Dear Marta,

The predicted Fano factor of your cavity rests on contacts that reflect nothing. Here is where that premise enters, and what a weak barrier in each contact does to the number.

\textbf{The ideal result.} Take $N$ modes in each contact, broken time-reversal symmetry, non-interacting electrons, zero temperature and a small bias. Let $T_1,\dots,T_N$ be the transmission eigenvalues, $G=\sum_i T_i$ the conductance in units of $e^2/h$ per spin, and $P=\sum_i T_i(1-T_i)$ the shot-noise sum. I define the Fano factor as $F=\langle P\rangle/\langle G\rangle$, with noise and conductance averaged separately over cavity shapes.

The averages are Selberg integrals. For $a,b,c>0$ and the weight $\prod_i x_i^{a-1}(1-x_i)^{b-1}\prod_{i<j}|x_i-x_j|^{2c}$ on $[0,1]^N$, Selberg's normalisation and Aomoto's moments are
\begin{equation}
S_N=\prod_{j=0}^{N-1}\frac{\Gamma(a+jc)\,\Gamma(b+jc)\,\Gamma(1+(j+1)c)}{\Gamma(a+b+(N+j-1)c)\,\Gamma(1+c)},
\end{equation}
\begin{equation}
\langle x_1\cdots x_k\rangle=\prod_{i=1}^{k}\frac{a+(N-i)c}{a+b+(2N-i-1)c},\qquad k\le N .
\end{equation}

\textbf{Where the premise enters.} With ideal contacts, the $2N\times 2N$ scattering matrix $S$ of the chaotic cavity is taken to be uniformly (Haar) distributed over the unitary group. The $T_i$ then have the weight above with $a=b=c=1$. Aomoto's formula gives $\langle G\rangle_0=N/2$ and $\langle\sum_{i<j}T_iT_j\rangle_0=N(N-1)^2/[4(2N-1)]$, the subscript 0 marking ideal contacts.

For the squares, integrate $\sum_i\partial_i\bigl[T_i^2(1-T_i)\prod_{j<k}(T_j-T_k)^2\bigr]$ over the cube. The boundary terms vanish, which leaves
\begin{equation}
2N\langle G\rangle_0=(2N+1)\Bigl\langle\sum_i T_i^2\Bigr\rangle_0+2\Bigl\langle\sum_{i<j}T_iT_j\Bigr\rangle_0 .
\end{equation}
Hence
\begin{equation}
\langle P\rangle_0=\frac{N^3}{2(4N^2-1)},\qquad
\operatorname{var}_0 G=\frac{N^2}{4(4N^2-1)},\qquad
F_0=\frac{N^2}{4N^2-1}.
\end{equation}

\textbf{Dropping it.} Let a barrier in contact $j=1,2$ reflect every mode with the same probability $\rho_j=r_j^2$, where $r_j$ is made real by the choice of reference plane. The density of $S$ relative to the uniform one is then the Poisson kernel
\begin{equation}
w(S)=\frac{\bigl[(1-\rho_1)(1-\rho_2)\bigr]^{2N^2}}{\bigl|\det(1-\bar S^\dagger S)\bigr|^{4N}},\qquad
\bar S=\begin{pmatrix} r_1 1_N&0\\0&r_2 1_N\end{pmatrix}.
\end{equation}
Multiplying $S$ from the left by $\operatorname{diag}(U_1,U_2)$, with $U_1,U_2$ unitary, changes neither the uniform measure nor the $T_i$. So $w$ may be averaged over $U_1$ and $U_2$.

To first order in the amplitudes, $\det(1-\bar S^\dagger S)^{-2N}=1+2N(r_1\operatorname{tr}S_{11}+r_2\operatorname{tr}S_{22})$, where $S_{jj}$ are the reflection blocks. In $w$, the phases of $U_1$ and $U_2$ remove every term that does not pair an amplitude with its conjugate. The surviving squares follow from $\langle|\operatorname{tr}UA|^2\rangle_U=\operatorname{tr}(AA^\dagger)/N$ and $\operatorname{tr}S_{jj}S_{jj}^\dagger=N-G$. Including the prefactor,
\begin{equation}
\bar w=1-4N(\rho_1+\rho_2)\Bigl(G-\frac N2\Bigr)+O(\rho^2).
\end{equation}
The first-order shift of the average of any function $f$ of the $T_i$ is therefore a covariance with $G$:
\begin{equation}
\delta\langle f\rangle=-4N(\rho_1+\rho_2)\operatorname{cov}_0(f,G).
\end{equation}

For $f=P$ it vanishes. Since $a=b$, the ideal weight is unchanged under $T_i\to1-T_i$, while $P$ is even and $G-N/2$ odd. For $f=G$ the covariance is $\operatorname{var}_0G$, so the mean conductance falls, and
\begin{equation}
F=F_0\bigl[1+2F_0(\rho_1+\rho_2)\bigr]+O(\rho^2).
\end{equation}

\textbf{Your few-channel case.} Take a model cavity with $N=2$ modes per contact and an assumed reflection probability of 0.05 in each contact. Ideal contacts give $F_0=0.267$. The first-order correction is $+0.0142$, or 5.33\%, which brings $F$ to 0.281. The mean conductance drops from 1 to 0.947.

Compare this with the few-channel signal itself. As $N\to\infty$, $F_0$ tends to $1/4$, so the excess due to having few modes is 0.0167. The barrier correction is smaller than that, but the two become equal at first order once $\rho_1+\rho_2$ reaches 0.117.

The few-channel excess $F_0-1/4$ is set against the first-order barrier correction in the figure, as a function of $N$ and with the reflection probability held at 0.05 in each contact; only whole $N$ have a meaning, and the lines guide the eye. The excess is the larger of the two for $N=1$ and, narrowly, for your $N=2$. From $N=3$ on the correction exceeds it, because the excess keeps falling towards zero while the correction levels off.

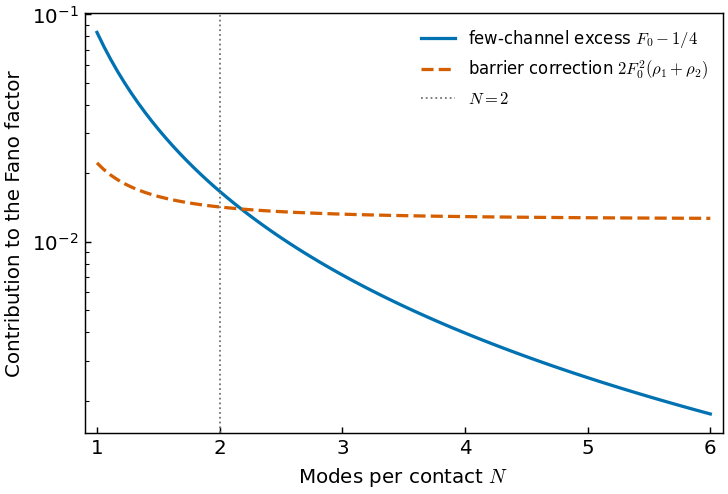

The mean conductance supplies the correction directly. To first order, the fractional rise of $F$ equals the fractional fall of $\langle G\rangle$ below $N/2$. Within this model, averaging $G$ over the same cavity shapes as the noise therefore tells you how far to raise $F_0$, without knowing $\rho_1$ and $\rho_2$ separately.

With best regards,

Jonas